# How many exchange pulses does an encoded gate need?

Three electron spins in a row of silicon quantum dots can hold one qubit that is driven by exchange alone. The result derived here has two parts:

- every encoded single-qubit rotation can be made with at most four exchange pulses;
- some rotations, the encoded $Y$ gate among them, cannot be made with three.

The encoded $X$ gate then serves as the worked case. At each **Predict** line, pause and answer before reading on.

## 1. Premises and conventions

Each dot holds one electron in one orbital and valley state. With spins in units of $\hbar$, the whole Hamiltonian is

$$H=J_{12}(t)\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+J_{23}(t)\left(\mathbf S_2\cdot\mathbf S_3-\tfrac14\right),\qquad J_{12},J_{23}\ge 0 .$$

At any time at most one of the two couplings is on. Gates that differ by a global phase count as equal. In a product of operations the rightmost acts first.

The qubit lives in the states of total spin $1/2$. Let $e_k$ be the product state with spin $k$ down and the other two up. Take

$$|0\rangle=\frac{2e_3-e_1-e_2}{\sqrt6},\qquad |1\rangle=\frac{e_2-e_1}{\sqrt2}.$$

Both are orthogonal to $(e_1+e_2+e_3)/\sqrt3$, which has total spin $3/2$, so both have total spin $1/2$. The state $|1\rangle$ is a singlet of spins 1 and 2. The state $|0\rangle$ is symmetric under their exchange, so there they form a triplet.

These states have total spin projection $+1/2$. The total lowering operator commutes with $H$ and carries them to a pair with projection $-1/2$. Hence $H$ has the same $2\times2$ matrix in both pairs, and one calculation covers both.

## 2. The two rotation axes

The product $\mathbf S_i\cdot\mathbf S_j$ equals $-\tfrac34$ in a singlet and $\tfrac14$ in a triplet. Each bracket in $H$ is therefore $-P_{ij}$, where $P_{ij}$ projects onto the singlet of the pair. For the first pair,

$$-J_{12}P_{12}=-J_{12}|1\rangle\langle1|=\frac{J_{12}}2(\sigma_z-1).$$

So $J_{12}$ fixes the $z$ axis.

**Predict:** what angle does the axis of $J_{23}$ make with $z$?

The singlet of spins 2 and 3, with spin 1 up, is $s=(e_3-e_2)/\sqrt2$. Its overlaps are

$$\langle0|s\rangle=\frac{2+1}{\sqrt{12}}=\frac{\sqrt3}2,\qquad \langle1|s\rangle=-\frac12 .$$

Thus $s=\tfrac{\sqrt3}2|0\rangle-\tfrac12|1\rangle$. Writing out $|s\rangle\langle s|$ gives

$$P_{23}=\begin{pmatrix}3/4&-\sqrt3/4\\-\sqrt3/4&1/4\end{pmatrix}=\frac12\left(1-\mathbf n\cdot\boldsymbol\sigma\right),\qquad \mathbf n=\left(\tfrac{\sqrt3}2,0,-\tfrac12\right),$$

and therefore

$$-J_{23}P_{23}=\frac{J_{23}}2(\mathbf n\cdot\boldsymbol\sigma-1).$$

Since $\mathbf n\cdot\mathbf z=-\tfrac12$, the axes are $2\pi/3$ apart.

A pulse with angle $\theta=\frac1\hbar\int J\,dt\ge0$ produces, up to phase,

$$A(\theta)=e^{-i\theta\sigma_z/2}\quad(J_{12}),\qquad B(\theta)=e^{-i\theta\,\mathbf n\cdot\boldsymbol\sigma/2}\quad(J_{23}).$$

The same letters denote the right-handed rotations of Bloch vectors by $\theta$ about $\mathbf z$ and $\mathbf n$.

**Predict:** does the condition $J\ge0$ remove any rotation about these two axes?

It does not. The full pulse operator is $e^{i\theta P_{ij}}$, and $P_{ij}$ has eigenvalues 0 and 1, so $\theta=2\pi$ gives the identity. A rotation by $-\theta$, with $0<\theta<2\pi$, is made by a pulse of angle $2\pi-\theta$. From here on, angles may be taken modulo $2\pi$.

## 3. What three pulses can do

Two successive pulses on the same pair merge into one. A sequence of at most three pulses therefore has the form $ABA$ or $BAB$, with angle zero allowed for any missing pulse.

**Predict:** which single number decides whether a rotation $R$ has the form $ABA$?

It is $\mathbf z\cdot R\mathbf z$, because the outer rotations leave $\mathbf z$ fixed.

**Lemma.** A rotation $R$ has the form $ABA$ if and only if $\mathbf z\cdot R\mathbf z\ge-\tfrac12$. It has the form $BAB$ if and only if $\mathbf n\cdot R\mathbf n\ge-\tfrac12$.

*Necessity.* Rodrigues' rotation formula gives

$$B(\psi)\mathbf z=\mathbf z\cos\psi+(\mathbf n\times\mathbf z)\sin\psi+\mathbf n(\mathbf n\cdot\mathbf z)(1-\cos\psi).$$

Take the scalar product with $\mathbf z$ and use $(\mathbf n\cdot\mathbf z)^2=\tfrac14$:

$$\mathbf z\cdot B(\psi)\mathbf z=\frac{1+3\cos\psi}{4}.$$

This ranges over the interval from $-\tfrac12$ to $1$. If $R=A(\phi)B(\psi)A(\phi')$, then $\mathbf z\cdot R\mathbf z=\mathbf z\cdot B(\psi)\mathbf z$, which is at least $-\tfrac12$.

*Sufficiency.* Suppose $\mathbf z\cdot R\mathbf z\ge-\tfrac12$. Choose $\psi$ so that $(1+3\cos\psi)/4=\mathbf z\cdot R\mathbf z$. The unit vectors $B(\psi)\mathbf z$ and $R\mathbf z$ then have equal $z$ components, so some $A(\phi)$ carries the first to the second. The rotation $[A(\phi)B(\psi)]^{-1}R$ leaves $\mathbf z$ fixed, so it equals some $A(\phi')$. Hence $R=A(\phi)B(\psi)A(\phi')$.

The proof used the axes through $\mathbf n\cdot\mathbf z=-\tfrac12$, which is symmetric in the two. Exchanging their roles proves the second statement. $\square$

## 4. A gate that three pulses cannot make

**Predict:** which rotation makes both $\mathbf z\cdot R\mathbf z$ and $\mathbf n\cdot R\mathbf n$ as small as possible?

Both axes lie in the $xz$ plane. A half-turn about $y$, the encoded $Y$ gate, reverses every vector in that plane. So

$$\mathbf z\cdot R\mathbf z=\mathbf n\cdot R\mathbf n=-1<-\tfrac12 .$$

Both conditions of the lemma fail, and $Y$ cannot be made with three pulses or fewer. The two scalar products vary continuously with $R$ and the inequalities are strict, so the same holds for every rotation sufficiently close to $Y$.

## 5. Four pulses suffice

Let $R$ be any rotation. We look for a first pulse $B(\beta)$ such that the remaining operation, $R\,B(-\beta)$, has the form $ABA$. By the lemma, the requirement is

$$\mathbf z\cdot R\,B(-\beta)\mathbf z\ge-\tfrac12 .$$

Put $\mathbf w=R^{-1}\mathbf z$ and $\mathbf p(\beta)=B(-\beta)\mathbf z$. The left side is then $\mathbf w\cdot\mathbf p(\beta)$.

**Predict:** what curve does $\mathbf p(\beta)$ trace as $\beta$ varies?

It traces a circle about $\mathbf n$. Its component along $\mathbf n$ stays at $-\tfrac12$, and its perpendicular part has length $\tfrac{\sqrt3}2$ and takes every direction. Let $\chi$, with $0\le\chi\le\pi$, be the angle between $\mathbf w$ and $\mathbf n$. The scalar product is greatest when the perpendicular parts of $\mathbf w$ and $\mathbf p$ are parallel:

$$\max_\beta\,\mathbf w\cdot\mathbf p(\beta)=-\frac12\cos\chi+\frac{\sqrt3}2\sin\chi=\cos\left(\chi-\frac{2\pi}3\right).$$

The argument $\chi-2\pi/3$ lies between $-2\pi/3$ and $\pi/3$, where the cosine is at least $-\tfrac12$. A suitable $\beta$ therefore exists for every $R$, and

$$R=A(\phi)\,B(\psi)\,A(\phi')\,B(\beta).$$

By the symmetry of the axes, every $R$ also has the form $BABA$. Either pair can thus be chosen to start the sequence. Together with Section 4, this proves the theorem: **four pulses suffice for every encoded rotation, and three do not.** $\square$

With the best first pulse, the scalar product never falls below the limit $-\tfrac12$, whereas with the least favourable one it can drop to $-1$. The curves show the largest and smallest values of $\mathbf w\cdot\mathbf p(\beta)$ over all $\beta$ as functions of $\chi$, with the two rotation axes fixed at $2\pi/3$ apart. For $Y$, where $\mathbf w=-\mathbf z$ and $\chi$ is 60 degrees, omitting the first pulse gives the lowest point, and the best first pulse raises the value to $\tfrac12$.

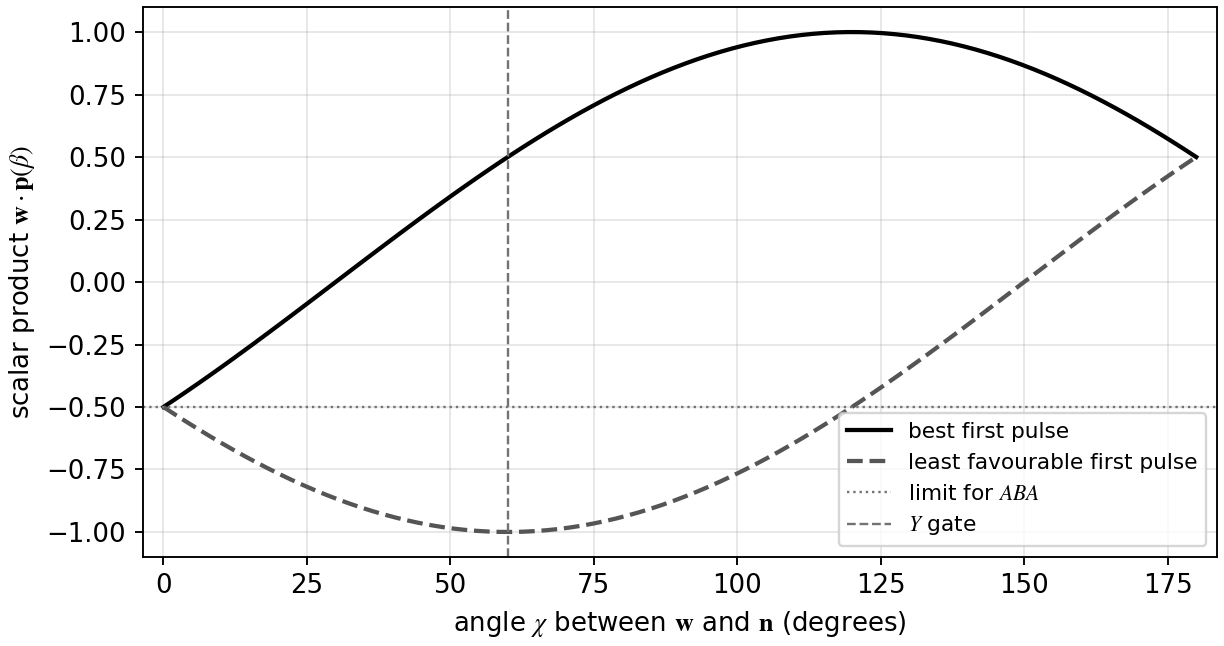

## 6. Closed angles for the $X$ gate

**Predict:** does $X$ need four pulses, as $Y$ does?

The half-turn about $x$ sends $\mathbf z$ to $-\mathbf z$, so $\mathbf z\cdot X\mathbf z=-1$ and the form $ABA$ is excluded. It sends $\mathbf n$ to $(\tfrac{\sqrt3}2,0,\tfrac12)$, so

$$\mathbf n\cdot X\mathbf n=\frac34-\frac14=\frac12\ge-\frac12 .$$

The form $BAB$ is therefore available, and three pulses suffice. One or two pulses do not, because every such sequence is also of the form $ABA$ with some angles zero. The minimum for $X$ is three, with $J_{23}$ first and last.

The lemma fixes the middle angle through $(1+3\cos\phi)/4=\tfrac12$, so $\cos\phi=\tfrac13$. Take $0<\phi<\pi$. Then

$$S=\sin\frac\phi2=\frac1{\sqrt3},\qquad C=\cos\frac\phi2=\sqrt{\frac23}.$$

Try equal outer angles $\beta$. We need $B\sigma_zB$, where $B=\cos\frac\beta2-i\sin\frac\beta2\,\mathbf n\cdot\boldsymbol\sigma$. The Pauli algebra with $\mathbf n\cdot\mathbf z=-\tfrac12$ gives

$$\{\mathbf n\cdot\boldsymbol\sigma,\sigma_z\}=-1,\qquad (\mathbf n\cdot\boldsymbol\sigma)\sigma_z(\mathbf n\cdot\boldsymbol\sigma)=-\mathbf n\cdot\boldsymbol\sigma-\sigma_z .$$

Hence

$$B\sigma_zB=\sigma_z+\frac{1-\cos\beta}2\,\mathbf n\cdot\boldsymbol\sigma+\frac i2\sin\beta .$$

With $A(\phi)=C-iS\sigma_z$ and $B^2=\cos\beta-i\sin\beta\,\mathbf n\cdot\boldsymbol\sigma$,

$$B(\beta)A(\phi)B(\beta)=C\cos\beta+\frac S2\sin\beta-i\left(k\,\mathbf n+S\,\mathbf z\right)\cdot\boldsymbol\sigma,\qquad k=C\sin\beta+\frac S2(1-\cos\beta).$$

**Predict:** which two conditions turn this into $X$?

The scalar part must vanish, and so must the $z$ component of the vector:

$$\tan\beta=-\frac{2C}S=-2\sqrt2,\qquad k=2S .$$

The first condition allows two angles modulo $2\pi$. The choice $\cos\beta=-\tfrac13$, $\sin\beta=\tfrac{2\sqrt2}3$ gives

$$k=\frac1{\sqrt3}\left(\frac43+\frac23\right)=\frac2{\sqrt3}=2S,$$

so it meets the second as well. The vector becomes $(2\mathbf n+\mathbf z)/\sqrt3=\mathbf x$, and

$$\boxed{B(\beta)\,A(\phi)\,B(\beta)=-i\sigma_x,\qquad \phi=\arccos\tfrac13,\quad \beta=\pi-\arccos\tfrac13 .}$$

## 7. The same angles give a four-pulse $Y$

Let $\mathbf h=\mathbf z+\mathbf n=(\tfrac{\sqrt3}2,0,\tfrac12)$, a unit vector. A half-turn about $\mathbf h$ exchanges $\mathbf z$ and $\mathbf n$, and it sends $\mathbf x$ to

$$\mathbf u=2(\mathbf h\cdot\mathbf x)\mathbf h-\mathbf x=\left(\tfrac12,0,\tfrac{\sqrt3}2\right).$$

Applying it to the boxed result gives $A(\beta)B(\phi)A(\beta)=-i\,\mathbf u\cdot\boldsymbol\sigma$.

**Predict:** which first pulse completes this to $Y$?

Use $B(\pi)=-i\,\mathbf n\cdot\boldsymbol\sigma$. Since $\mathbf u\cdot\mathbf n=0$ and $\mathbf u\times\mathbf n=\mathbf y$,

$$A(\beta)\,B(\phi)\,A(\beta)\,B(\pi)=-(\mathbf u\cdot\boldsymbol\sigma)(\mathbf n\cdot\boldsymbol\sigma)=-i\sigma_y .$$

This sequence attains the minimum of four pulses for $Y$.

## 8. Numerical illustration: the encoded $X$ gate

Consider a model silicon triple dot with square pulses and an assumed exchange energy $J=$ 0.0002 meV for whichever pair is on. A pulse of angle $\theta$ lasts $t=\hbar\theta/J$.

**Predict:** which pair is on for longer in each of its pulses?

| Order | Coupling on | Angle (degrees) | Duration (ns) |
|---|---|---|---|
| 1 | $J_{23}$ | 109.47 | 6.29 |
| 2 | $J_{12}$ | 70.53 | 4.05 |
| 3 | $J_{23}$ | 109.47 | 6.29 |

Each $J_{23}$ pulse is longer than the $J_{12}$ pulse. The total time with exchange on is 16.6 ns, and the three pulses together implement the encoded $X$ gate up to a global phase.